# Blur kernel of thermal electrons captured by acid generators

An electron that has thermalised in a resist diffuses until a trap captures it. If an acid generator is the trap, the capture counts towards the latent image; if an added quencher is the trap, it does not. This page derives where the useful captures occur, how many there are, and how strongly a grating of period $p$ is blurred.

With diffusion coefficient $D$ and total capture rate $\kappa$, the normalised kernel is

$$K(r)=\frac{e^{-r/L}}{4\pi L^2 r},\qquad L=\sqrt{\frac{D}{\kappa}},$$

and the contrast of a sinusoidal grating is multiplied by

$$M=\frac{1}{1+(2\pi L/p)^2}.$$

The quencher enters twice: it shortens $L$, and it takes a share of the electrons.

## Premises and notation

1. **Source.** $g(\mathbf r,t)$ is the number of electrons thermalised per volume and time. Its time integral $S(\mathbf r)=\int g\,dt$ is the source density. Blur that arises before thermalisation is already contained in $S$.
2. **Motion.** The density $u(\mathbf r,t)$ of free thermal electrons spreads by isotropic diffusion with constant $D$. Electric fields and recombination with positive ions are left out of the model.
3. **Capture.** Acid generators have density $n_g$ and rate constant $k_g$; quenchers have $n_q$ and $k_q$. The traps are represented by their mean densities, and capture is irreversible. The rates per electron are
$$\kappa_g=k_gn_g,\qquad \kappa_q=k_qn_q,\qquad \kappa=\kappa_g+\kappa_q .$$
4. **Low occupancy.** The fraction of traps filled during the exposure is small compared with one, so $n_g$ and $n_q$ are treated as constants.
5. **Image.** The image is the density $C_g(\mathbf r)$ of captures at acid generators. A capture at a quencher adds nothing to it. Later acid diffusion and neutralisation are separate steps and are not included.

Contrast means the amplitude of a sinusoidal modulation divided by its mean.

## Step 1: remove time from the problem

Premises 1 to 4 give the balance

$$\frac{\partial u}{\partial t}=D\nabla^2u-\kappa u+g .$$

There are no free electrons before the exposure. After the source stops, diffusion conserves their number and capture removes them at rate $\kappa$, so their number decays as $e^{-\kappa t}$. The density is therefore zero at both ends of the time axis.

Define the time-integrated density $U(\mathbf r)=\int u\,dt$. Integrating the balance over all times makes the left side vanish:

$$D\nabla^2U-\kappa U+S=0. \tag{1}$$

The time profile of the exposure has dropped out; the total source density $S$ remains. The captures follow from the same integral:

$$C_g=\kappa_gU,\qquad C_q=\kappa_qU. \tag{2}$$

Both trap species thus see the same spatial distribution. Their shares of all captures are $\kappa_g/\kappa$ and $\kappa_q/\kappa$.

## Step 2: solve for a point source

Put one electron at the origin of an unbounded resist, $S=\delta(\mathbf r)$. The solution depends on $r$ alone. For $r>0$, the radial Laplacian turns (1) into

$$\frac{1}{r}\frac{d^2(rU)}{dr^2}=\frac{U}{L^2},\qquad L^2=\frac{D}{\kappa}.$$

This is a linear equation with constant coefficients for the product $rU$, so

$$U=\frac{A\,e^{-r/L}+B\,e^{r/L}}{r}.$$

One electron is captured once, which requires $\kappa\int U\,d^3r=1$. A growing exponential would make this integral diverge, hence $B=0$.

The constant $A$ follows from the source strength. Integrate (1) over a ball of radius $\varepsilon$ and apply the divergence theorem:

$$4\pi\varepsilon^2D\,U'(\varepsilon)-\kappa\int_{r<\varepsilon}U\,d^3r=-1 .$$

As $\varepsilon\to0$, the volume integral vanishes in proportion to $\varepsilon^2$, because $U$ grows as $1/r$ while the volume element contains $r^2$. The derivative is

$$U'(r)=-A\,e^{-r/L}\left(\frac1{r^2}+\frac1{rL}\right),$$

so the first term tends to $-4\pi DA$. Therefore $A=1/(4\pi D)$ and

$$U(r)=\frac{e^{-r/L}}{4\pi Dr}.$$

Multiply by $\kappa_g$ and replace $D$ by $\kappa L^2$:

$$C_g(r)=\eta\,K(r),\qquad \eta=\frac{\kappa_g}{\kappa},\qquad K(r)=\frac{e^{-r/L}}{4\pi L^2r}. \tag{3}$$

Here $\eta$ is the probability that the electron ends at an acid generator. Without a quencher, $\eta=1$ and $L=\sqrt{D/(k_gn_g)}$.

## Step 3: check the normalisation and read the length

The probability of capture between $r$ and $r+dr$, whatever the trap, is

$$4\pi r^2K(r)\,dr=\frac{r}{L^2}\,e^{-r/L}\,dr .$$

With $\int_0^\infty r^m e^{-r/L}dr=m!\,L^{m+1}$, its moments are

$$\int K\,d^3r=1,\qquad \langle r\rangle=2L,\qquad \langle r^2\rangle=6L^2 .$$

The kernel diverges at $r=0$ as a density per volume, but the radial probability vanishes there and peaks at $r=L$. The length $L$ is thus the most probable capture distance, and half the mean distance.

There is a second way to see the kernel. The time until capture has probability density $\kappa e^{-\kappa t}$. At a given time, the displacement has the Gaussian density of free diffusion. Averaging over capture times gives

$$K(r)=\int_0^\infty \kappa e^{-\kappa t}\,\frac{e^{-r^2/(4Dt)}}{(4\pi Dt)^{3/2}}\,dt .$$

The mean-square displacement at time $t$ is $6Dt$, and the mean capture time is $1/\kappa$. Their combination is $6D/\kappa=6L^2$, in agreement with the moment above.

## Step 4: blur of a plane source and of a grating

For a pattern that varies along $x$ alone, the kernel is integrated over $y$ and $z$. Let $\rho^2=y^2+z^2$ and $r^2=x^2+\rho^2$. At fixed $x$, $\rho\,d\rho=r\,dr$, so

$$K_1(x)=\int_{|x|}^{\infty}2\pi r\,\frac{e^{-r/L}}{4\pi L^2r}\,dr=\frac{e^{-|x|/L}}{2L}. \tag{4}$$

The divergence at the origin has disappeared: the image of a source concentrated on the plane $x=0$ is a finite, two-sided exponential.

Now take the sinusoidal source

$$S(x)=S_0\left[1+c\cos(qx)\right],\qquad q=\frac{2\pi}{p},\qquad 0\le c\le1 .$$

Convolution with $K_1$ leaves the constant unchanged, since $K_1$ has unit area. In the modulated part, $\cos[q(x-x')]$ splits into an even and an odd function of $x'$. The odd part integrates to zero against the even kernel, and the even part gives

$$\int_{-\infty}^{\infty}K_1(x')\cos(qx')\,dx'=\frac1L\int_0^\infty e^{-x'/L}\cos(qx')\,dx'=\frac{1}{1+q^2L^2}\equiv M .$$

The image is therefore

$$C_g(x)=\eta S_0\left[1+cM\cos(qx)\right],\qquad M=\frac{1}{1+(2\pi L/p)^2}. \tag{5}$$

The mean is multiplied by $\eta$ and the contrast by $M$. At $p=2\pi L$ the contrast is halved. For a periodic source with several harmonics, linearity lets each one be treated separately: harmonic $m$ has wavenumber $mq$ and is multiplied by $1/(1+m^2q^2L^2)$ relative to the mean.

### The same result holds in a film

Let the resist occupy $0<z<h$, let no electrons cross its two surfaces, and let the source be uniform in $z$. The solution behind (5) does not depend on $z$, so it satisfies $\partial U/\partial z=0$ at both surfaces.

It is also the solution with the symmetry of the source. Let $w$ be the difference between two solutions that are periodic in $x$ and independent of $y$. Then $D\nabla^2w-\kappa w=0$. Multiply by $w$ and integrate over one period and the film thickness. The boundary terms vanish by periodicity and by the no-flux condition, leaving

$$\int\left(D|\nabla w|^2+\kappa w^2\right)dx\,dz=0 .$$

Both terms are non-negative, so $w=0$. Under these conditions the factor $M$ does not depend on the film thickness.

## Step 5: what the quencher changes

Write $M$ in terms of rates, using $L^2=D/\kappa$:

$$M=\frac{\kappa_g+\kappa_q}{\kappa_g+\kappa_q+Dq^2}. \tag{6}$$

The modulation amplitude of useful captures, divided by that of the source, is

$$\eta M=\frac{\kappa_g}{\kappa_g+\kappa_q+Dq^2}. \tag{7}$$

Equation (7) describes a competition. The modulation is passed on by capture at generators, and it is lost to quenchers at rate $\kappa_q$ and to diffusive smoothing at rate $Dq^2$.

Differentiate both expressions with respect to $\kappa_q$, at fixed $D$, $q$ and $\kappa_g$:

$$\frac{\partial M}{\partial\kappa_q}=\frac{Dq^2}{(\kappa+Dq^2)^2}>0,\qquad
\frac{\partial(\eta M)}{\partial\kappa_q}=-\frac{\kappa_g}{(\kappa+Dq^2)^2}<0 .$$

More quencher raises the contrast and lowers the amplitude at fixed source density. There are two ways to compare resists:

- **Equal source density.** The resist with quencher has higher contrast, fewer useful captures and a smaller modulation amplitude.
- **Equal mean number of useful captures.** The source density must be raised by $1/\eta=\kappa/\kappa_g$. The amplitude is then proportional to $M$, so the resist with quencher has the larger amplitude as well as the higher contrast.

The gain in contrast is therefore paid for in source electrons.

### Test of the low-occupancy premise

The number of captures per trap of species $i$ is $C_i/n_i=k_iU$. It is largest at the crest of the grating, where $\cos(qx)=1$:

$$f_i=k_i\,\frac{S_0(1+cM)}{\kappa},\qquad i=g,q. \tag{8}$$

Premise 4 requires $f_g\ll1$ and, if a quencher is present, $f_q\ll1$.

## Numerical illustration: resist with an electron-trapping quencher

Consider a model resist with 10²⁰ cm⁻³ acid generators, to which 4 × 10¹⁹ cm⁻³ quenchers are added. The grating has period 32 nm, source contrast 0.8 and mean source density 2 × 10¹⁸ cm⁻³.

The transport parameters are assumed: a diffusion coefficient of 10⁻³ cm²/s, a generator rate constant of 10⁻¹⁰ cm³/s and a quencher rate constant of 1.5 × 10⁻¹⁰ cm³/s. The results below belong to this model.

**Rates.** The generators capture at $\kappa_g=$ 1.00 × 10¹⁰ s⁻¹ and the quenchers at $\kappa_q=$ 6.00 × 10⁹ s⁻¹. The total with quencher is $\kappa=$ 1.60 × 10¹⁰ s⁻¹.

**Blur length.** From $L=\sqrt{D/\kappa}$, the length is 3.16 nm without quencher and 2.50 nm with it.

**Shares and contrast factors.** With quencher, a fraction $\eta=$ 0.625 of the electrons reaches acid generators. The contrast factor $M$ rises from 0.722 to 0.806.

**Images.** Equation (5) gives the mean $\eta S_0$, the amplitude $\eta S_0cM$ and the contrast $cM$. The last column raises the source density by $1/\eta=$ 1.60 to restore the mean. The last row is the larger of the occupancies in (8) for the traps present.

| Quantity | No quencher | Quencher, same source | Quencher, same mean |
|---|---|---|---|
| Source density (cm⁻³) | 2 × 10¹⁸ | 2 × 10¹⁸ | 3.20 × 10¹⁸ |
| Mean useful captures (cm⁻³) | 2.00 × 10¹⁸ | 1.25 × 10¹⁸ | 2.00 × 10¹⁸ |
| Modulation amplitude (cm⁻³) | 1.15 × 10¹⁸ | 8.06 × 10¹⁷ | 1.29 × 10¹⁸ |
| Contrast | 0.577 | 0.645 | 0.645 |
| Largest trap occupancy at crest | 0.0315 | 0.0308 | 0.0493 |

All three occupancies are below one twentieth, consistent with premise 4. At the same source density, the quencher raises the contrast but lowers the amplitude. Once the mean is restored, the amplitude exceeds that of the resist without quencher by a factor $M_{\text{with}}/M_{\text{without}}=$ 1.12, at the cost of 1.60 times as many source electrons.

The quencher density $n_q$ is varied in the plot, with the generator density held at 10²⁰ cm⁻³, the period at 32 nm, and the diffusion coefficient and rate constants at their assumed values. As $n_q$ grows, the contrast factor $M$ rises, while the useful share $\eta$ and the amplitude $\eta M$ relative to that of the source both fall. The vertical line marks the resist with quencher calculated above, at 4 × 10¹⁹ cm⁻³.

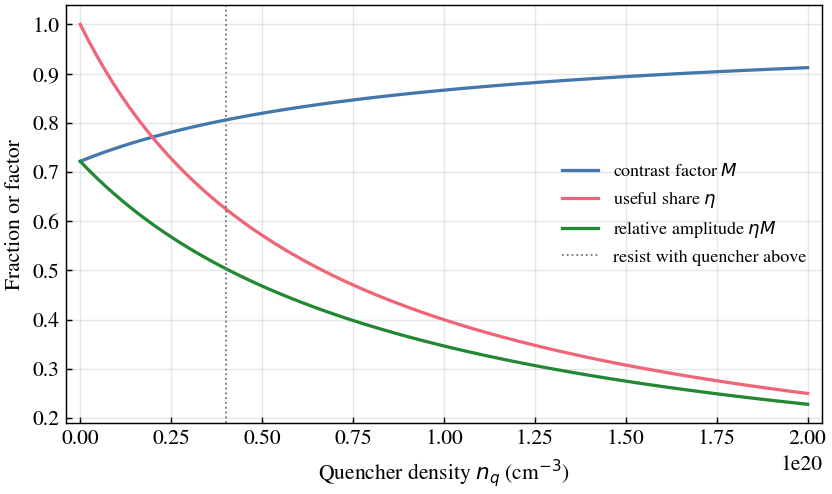

